\section*{How many rows can share one gain-cell read bitline?}

\begin{quote}
I am sizing an array of 3T gain cells. Each cell has a stacked read path: a select transistor in series with the transistor whose gate stores the bit. An unselected cell leaks at most 50 pA from the read bitline, and the leakage depends on what the cell stores. I know the current of a selected cell for a stored one, $I_1$, and for a stored zero, $I_0$. My sense amplifier needs the two bitline currents to differ by a factor $m$ in the worst case. How many rows $R$ may I put on one bitline? And why can't I add the leakage to both currents before I take the ratio?
\end{quote}

\section*{Answer}

With $I_u$ for the largest leakage of one unselected cell, the row count has to obey
\begin{equation}
R \le 1+\frac{I_1/m-I_0}{I_u}. \label{eq:result}
\end{equation}
The leakage can't be added to both currents because the two reads that set the limit occur with different data in the unselected cells. The derivation follows.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The read bitline is held at a fixed voltage $V_B>0$ during sensing. Currents are steady and count as positive when they flow from the bitline through a cell to ground.
\item $R$ cells hang on the bitline. One is selected and $R-1$ are unselected. The bitline has no other current path.
\item In each cell the select transistor lies between the bitline and an internal node, and the storage transistor lies between that node and ground. The third transistor, used for writing, connects the storage gate to a separate write bitline. It carries no read current, and the stored voltage stays fixed during a read.
\item A stored one turns the storage transistor on. Every selected cell with a one draws at least $I_1$, and every selected cell with a zero draws at most $I_0$, with $I_1>I_0>0$. Both limits can occur, and they hold at whatever time after writing the cell is read.
\item The sense amplifier compares the bitline current with one reference current $I_{\mathrm{ref}}$, which is the same for all data patterns.
\end{enumerate}

\subsection*{Step 1: an unselected stack leaks between 0 and $I_u$}

Let $x$ be the voltage of the internal node of an unselected cell, with $0\le x\le V_B$. The gate of its select transistor is at ground. Call the current through the select transistor $f(x)$ and the current through the storage transistor $g(x)$.

Raising $x$ lowers both the gate-source and the drain-source voltage of the select transistor. I therefore take $f$ as continuous and strictly decreasing, with $f(V_B)=0$, since no voltage is left across the transistor there. For the storage transistor, $x$ is the drain-source voltage, so I take $g$ as continuous and non-decreasing, with $g(0)=0$.

In the steady state the two currents are equal, because the internal node has no third current path. The difference $f-g$ equals $f(0)>0$ at $x=0$ and $-g(V_B)\le 0$ at $x=V_B$. It is continuous and strictly decreasing, so it has one zero $x^*$ in this interval. The leakage of the cell is $f(x^*)$, and since $f$ decreases,
\begin{equation}
0=f(V_B)\le f(x^*)\le f(0). \label{eq:interval}
\end{equation}
The upper limit $f(0)$ is the current of the select transistor with the full bitline voltage across it, as if the storage transistor were a short circuit. Define $I_u$ as the largest $f(0)$ among the cells. Each unselected cell then leaks between 0 and $I_u$, whatever it stores.

A weak-inversion model shows how the stored bit moves the leakage inside this interval. Let $V_T=k_BT/q$ be the thermal voltage, with $q$ the elementary charge, and let the gate voltages enter through prefactors $P_s$ (select) and $P_g$ (storage) that don't depend on $x$:
\begin{equation}
f(x)=P_s\left(e^{-x/V_T}-e^{-V_B/V_T}\right),\qquad
g(x)=P_g\left(1-e^{-x/V_T}\right). \label{eq:weak}
\end{equation}
Write $\kappa=P_g/P_s$, $u=e^{-x/V_T}$ and $w=e^{-V_B/V_T}$. Equality of the currents reads $u-w=\kappa(1-u)$, so
\begin{equation}
u=\frac{\kappa+w}{1+\kappa},\qquad
u-w=\frac{\kappa}{1+\kappa}\,(1-w).
\end{equation}
For this cell $f(0)=P_s(1-w)$. Its leakage is therefore
\begin{equation}
f(x^*)=\frac{\kappa}{1+\kappa}\,f(0). \label{eq:kappa}
\end{equation}
A higher stored voltage raises $P_g$ and hence $\kappa$, so a one leaks more than a zero. As $\kappa$ runs from 0 to infinity, the leakage runs from 0 to $f(0)$. No narrower interval covers all values of $\kappa$.

From here on, the specification is the interval itself: the array has to work for every combination of unselected leakages between 0 and $I_u$, with each cell free to take any value in it.

\subsection*{Step 2: where the ratio $m$ comes from}

Suppose a one is recognised if the bitline current is at least $a\,I_{\mathrm{ref}}$, and a zero if it is at most $I_{\mathrm{ref}}/b$. The guard factors satisfy $a\ge1$, $b\ge1$ and $ab>1$.

Let $A$ be the smallest bitline current that can occur when the selected cell holds a one, and $Z$ the largest that can occur when it holds a zero. All ones are recognised if and only if $A\ge aI_{\mathrm{ref}}$. All zeros are recognised if and only if $Z\le I_{\mathrm{ref}}/b$. Together these conditions say
\begin{equation}
bZ\le I_{\mathrm{ref}}\le \frac{A}{a}. \label{eq:window}
\end{equation}
A suitable reference exists if and only if the lower end of this window doesn't exceed the upper end. Multiplying $bZ\le A/a$ by $a$ and dividing by $Z>0$ gives
\begin{equation}
\frac{A}{Z}\ge m,\qquad m=ab. \label{eq:ratio}
\end{equation}
This is the required worst-case current ratio. It compares the smallest one-current with the largest zero-current, each taken over all data patterns, because one reference has to serve them all.

\subsection*{Step 3: the two extreme reads}

Number the unselected cells $j=1,\dots,R-1$ and call their leakages $\ell_j$. By Kirchhoff's current law the bitline current is
\begin{equation}
I_{\mathrm{BL}}=I_{\mathrm{sel}}+\sum_{j=1}^{R-1}\ell_j,\qquad 0\le \ell_j\le I_u. \label{eq:kcl}
\end{equation}

\textbf{Reading a one.} Here $I_{\mathrm{sel}}\ge I_1$, and each term of the sum is at least 0. Hence $I_{\mathrm{BL}}\ge I_1$, with equality when the selected cell is at its limit and all $\ell_j=0$. So
\begin{equation}
A=I_1. \label{eq:A}
\end{equation}
Leakage adds to the current of a one and so helps this read. The worst case is the one in which that help is missing.

\textbf{Reading a zero.} Here $I_{\mathrm{sel}}\le I_0$, and each of the $R-1$ terms is at most $I_u$. Equality is reached when the selected cell and all unselected cells are at their upper limits. So
\begin{equation}
Z=I_0+(R-1)I_u. \label{eq:Z}
\end{equation}
The leakage now imitates the current of a stored one.

\subsection*{Step 4: solving for the row count}

Insert \eqref{eq:A} and \eqref{eq:Z} into \eqref{eq:ratio}:
\begin{equation}
\frac{I_1}{I_0+(R-1)I_u}\ge m. \label{eq:cond}
\end{equation}
The denominator is positive, so multiplying by it keeps the direction of the inequality. Dividing by $m>0$ then gives
\begin{equation}
I_0+(R-1)I_u\le \frac{I_1}{m}.
\end{equation}
Subtract $I_0$, divide by $I_u>0$ and add 1. This is the bound \eqref{eq:result}. Each operation can be reversed, so under the stated premises the bound is both necessary and sufficient.

A row count is a whole number of at least 1. If $I_1\ge mI_0$, the largest permitted count is
\begin{equation}
R_{\max}=1+\left\lfloor\frac{I_1/m-I_0}{I_u}\right\rfloor, \label{eq:floor}
\end{equation}
where the brackets mean rounding down. If $I_1<mI_0$, the right-hand side of \eqref{eq:result} is below 1. The selected cell alone then misses the ratio, and no row count works.

\subsection*{Step 5: why the leakage doesn't go into both currents}

Suppose the unselected cells leaked the same total $L$ in both reads. The ratio would be
\begin{equation}
r(L)=\frac{I_1+L}{I_0+L},\qquad
\frac{dr}{dL}=-\frac{I_1-I_0}{(I_0+L)^2}<0.
\end{equation}
It falls as $L$ grows, so its smallest value belongs to $L=(R-1)I_u$. The condition $r\ge m$ becomes $I_1-mI_0\ge(m-1)L$, which gives
\begin{equation}
R\le 1+\frac{I_1-mI_0}{(m-1)I_u}. \label{eq:matched}
\end{equation}
Compare this with \eqref{eq:result}, whose last term can be written as $(I_1-mI_0)/(mI_u)$. For $I_1>mI_0$ the matched condition permits a value of $R-1$ that is larger by the factor $m/(m-1)$. It tests the two stored values against each other with the neighbours' data frozen. The fixed reference also has to separate a one read among cells that don't leak from a zero read among cells that leak fully. That pair is missing from \eqref{eq:matched}.

\subsection*{If you know a lower limit for the leakage}

The zero in \eqref{eq:A} comes from the lower end of the leakage interval. Suppose you can guarantee that each unselected cell leaks at least $I_\ell$, with $0\le I_\ell\le I_u$. Then $A=I_1+(R-1)I_\ell$, while $Z$ is unchanged, and the ratio condition reads
\begin{equation}
I_1+(R-1)I_\ell\ge m\left[I_0+(R-1)I_u\right].
\end{equation}
Collecting the terms with $R-1$ gives $(R-1)(mI_u-I_\ell)\le I_1-mI_0$. Since $m>1$ and $I_\ell\le I_u$, the factor $mI_u-I_\ell$ is positive, and
\begin{equation}
R\le 1+\frac{I_1-mI_0}{mI_u-I_\ell}. \label{eq:lower}
\end{equation}
Two limits check this formula. For $I_\ell=0$ it returns \eqref{eq:result}. For $I_\ell=I_u$ all cells leak equally whatever they store, and it returns \eqref{eq:matched}.

The stack model gives a case in between. Let all transistors in the read paths be identical, and let a stored zero put the storage gate exactly at ground. Both gates of an unselected cell with a zero are then at the same voltage, so $P_g=P_s$ and $\kappa=1$. By \eqref{eq:kappa} such a cell leaks $I_u/2$. A cell with a one has a larger $\kappa$ and leaks more, so $I_\ell=I_u/2$ may be used in \eqref{eq:lower}. Without such a guarantee, use \eqref{eq:result}.

\subsection*{What the bound says about design}

Before rounding, let $R^*$ denote the right-hand side of \eqref{eq:result}. Its derivatives with respect to the two selected currents are
\begin{equation}
\frac{\partial R^*}{\partial I_1}=\frac{1}{mI_u},\qquad
\frac{\partial R^*}{\partial I_0}=-\frac{1}{I_u}. \label{eq:sens}
\end{equation}
Lowering $I_0$ by some amount therefore gains as many rows as raising $I_1$ by $m$ times that amount. Halving $I_u$ at fixed $I_1$, $I_0$ and $m$ doubles $R^*-1$.

If the row count is fixed first, with $R\ge2$, the same inequality becomes a leakage specification for the select transistor:
\begin{equation}
I_u\le\frac{I_1/m-I_0}{R-1}.
\end{equation}

\subsection*{Numerical illustration: a model array}

The given leakage limit is $I_u=50$ pA per unselected cell. For the rest I use a model array with assumed values: $I_1=40$ nA, $I_0=0.4$ nA, and guard factors $a=1.5$ and $b=2$. The required ratio is $m=ab=3.0$. The row count below belongs to this model array.

The current available for a zero read is $I_1/m=13.33$ nA. After subtracting $I_0$, 12.93 nA remain for leakage, and
\begin{equation}
R\le 1+\frac{12.93\ \mathrm{nA}}{50\ \mathrm{pA}}=259.67,
\qquad R_{\max}=259.
\end{equation}

To check the rounding, insert this count and the next one into \eqref{eq:Z}, \eqref{eq:ratio} and \eqref{eq:window}:

\begin{center}
\begin{tabular}{lcc}
 & $R=259$ & $R=260$\\ \hline
Largest zero-current $Z$ (nA) & 13.30 & 13.35\\
Worst-case ratio $I_1/Z$ & 3.008 & 2.996\\
Lowest permitted reference $bZ$ (nA) & 26.60 & 26.70\\
Highest permitted reference $I_1/a$ (nA) & 26.67 & 26.67
\end{tabular}
\end{center}

With 259 rows the reference window is open. One more row closes it, because the lowest permitted reference then lies above the highest.

The matched condition \eqref{eq:matched} would have allowed 389 rows. At that count the worst-case ratio in \eqref{eq:cond} is 2.02, below the required 3.0. The limit for this model array is therefore 259 rows per read bitline.

How many rows does each condition allow before the current ratio falls below the required $m=3.0$? The plot shows the worst-case ratio $I_1/Z$ and the ratio $r(L)$ with the same leakage $L=(R-1)I_u$ in both reads, for $I_u=50$ pA, $I_1=40$ nA and $I_0=0.4$ nA. The worst-case curve reaches the required ratio just above 259 rows, while the equal-leakage curve stays above it until about 389 rows.

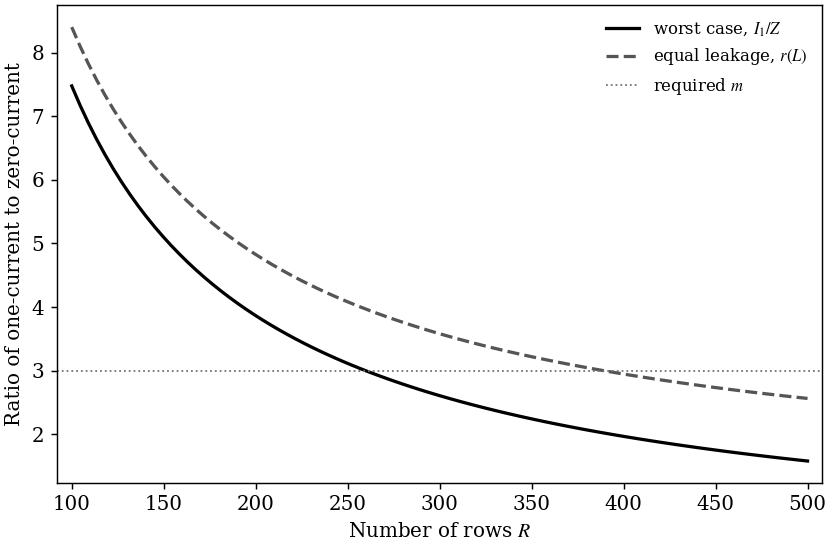

